\section*{Readsorption and the $1/t$ outgassing bound}

I start with $N_0$ molecules per unit area of adsorbing wall. Each desorbs independently, at a constant rate $1/\tau$ set by its site. Let $q(t)$ be the flow to the pump per unit of that area. If nothing readsorbs, each molecule desorbs once, and
\begin{equation}
q(t)=N_0\left\langle \frac{e^{-t/\tau}}{\tau}\right\rangle\le\frac{N_0}{e\,t},
\end{equation}
because $e^{-t/\tau}/\tau$ has its single maximum over $\tau$ at $\tau=t$. The brackets average over the initial sites. The assumption enters in the count: one desorption, one pumped molecule.

\subsection*{Letting molecules return}

Now I let a desorbed molecule stick again with probability $r$ before it is pumped. I take the gas as Maxwellian and uniform, its dwell time as zero, and the sticking probability $s$ as constant. With adsorbing area $A$, pumping speed $S$ and mean speed $\bar v=\sqrt{8k_BT/(\pi m)}$, the competing rates give
\begin{equation}
r=\frac{\kappa}{1+\kappa},\qquad \kappa=\frac{s\bar vA}{4S}.
\end{equation}
A molecule is pumped after exactly $k+1$ stays with probability $(1-r)r^k$. Let $x=\tau_1/t$ and $u=\tau_2/t$ describe the first two stays. Convolving their exponential densities gives
\begin{equation}
\frac{t\,q}{N_0}=(1-r)\left\langle\frac{e^{-1/x}}{x}\right\rangle
+r\left\langle\frac{e^{-1/x}-e^{-1/u}}{x-u}\right\rangle+O(r^2).
\end{equation}

The remainder is under control. If $h_m$ is the density of the sum of $m$ stays, writing $t$ as the sum of the separate durations inside the convolution gives $t\,h_m(t)\le m/e$. Paths with two or more returns therefore add at most
\begin{equation}
\frac{1-r}{e}\sum_{k\ge2}(k+1)r^k=\frac{3r^2-2r^3}{e(1-r)}.
\end{equation}

I leave both site distributions free and maximise. The zeroth-order maximum at $x=1$ is quadratic, so its shift changes the value at order $r^2$. I can set $x=1$ in the first-order term and maximise
\begin{equation}
g(u)=\frac{1-e^{1-1/u}}{1-u}.
\end{equation}
The condition $g'(u)=0$ reads
\begin{equation}
1-e^{1-1/u}=\frac{(1-u)e^{1-1/u}}{u^2},
\end{equation}
with its maximum at $u_*=$ 0.358. Hence
\begin{equation}
q(t)\le\frac{N_0}{e\,t}\left[1+b\,r+O(r^2)\right],\qquad b=g(u_*)-1,
\end{equation}
with $b=$ 0.298. The bound rises: a second, shorter stay can concentrate the departures near $t$.

The curve of $g(u)$ lies above 1 when the second stay has a time constant shorter than $t$, peaks at $u_*=$ 0.358, and drops below 1 when that time constant is longer. It is plotted against $u=\tau_2/t$, with the first stay held at $x=1$. The height of the peak above the line $g=1$ is the coefficient $b$.

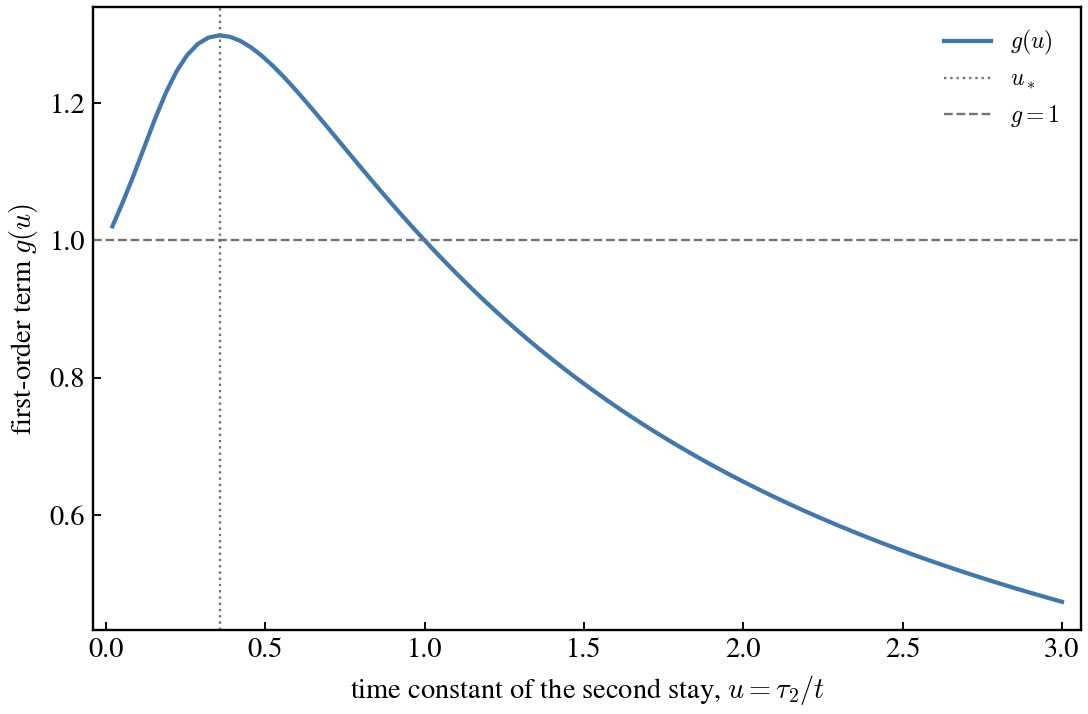

A check: if all stays share one $\tau$, the full series is exponential with time constant $\tau/(1-r)$. The original bound then survives, in agreement with $g(u)\to1$ as $u\to1$.

\subsection*{Water on steel after one hour}

My model is a steel coupon in a chamber whose other walls do not adsorb. I assume a monolayer of 10¹⁵ cm$^{-2}$, $A=$ 10 cm$^2$, $S=$ 1 m$^3$/s, $s=$ 0.1 and $T=$ 300 K. The molecular mass is 18.015 amu.

At $t=$ 3600 s the bound without readsorption is 1.02 × 10¹¹ cm$^{-2}$ s$^{-1}$. The return probability is $r=$ 0.0146, so the first correction is $+$0.437 \%, or 4.46 × 10⁸ cm$^{-2}$ s$^{-1}$. Paths with two or more returns add at most 0.0645 \% of the original bound, less than the first correction.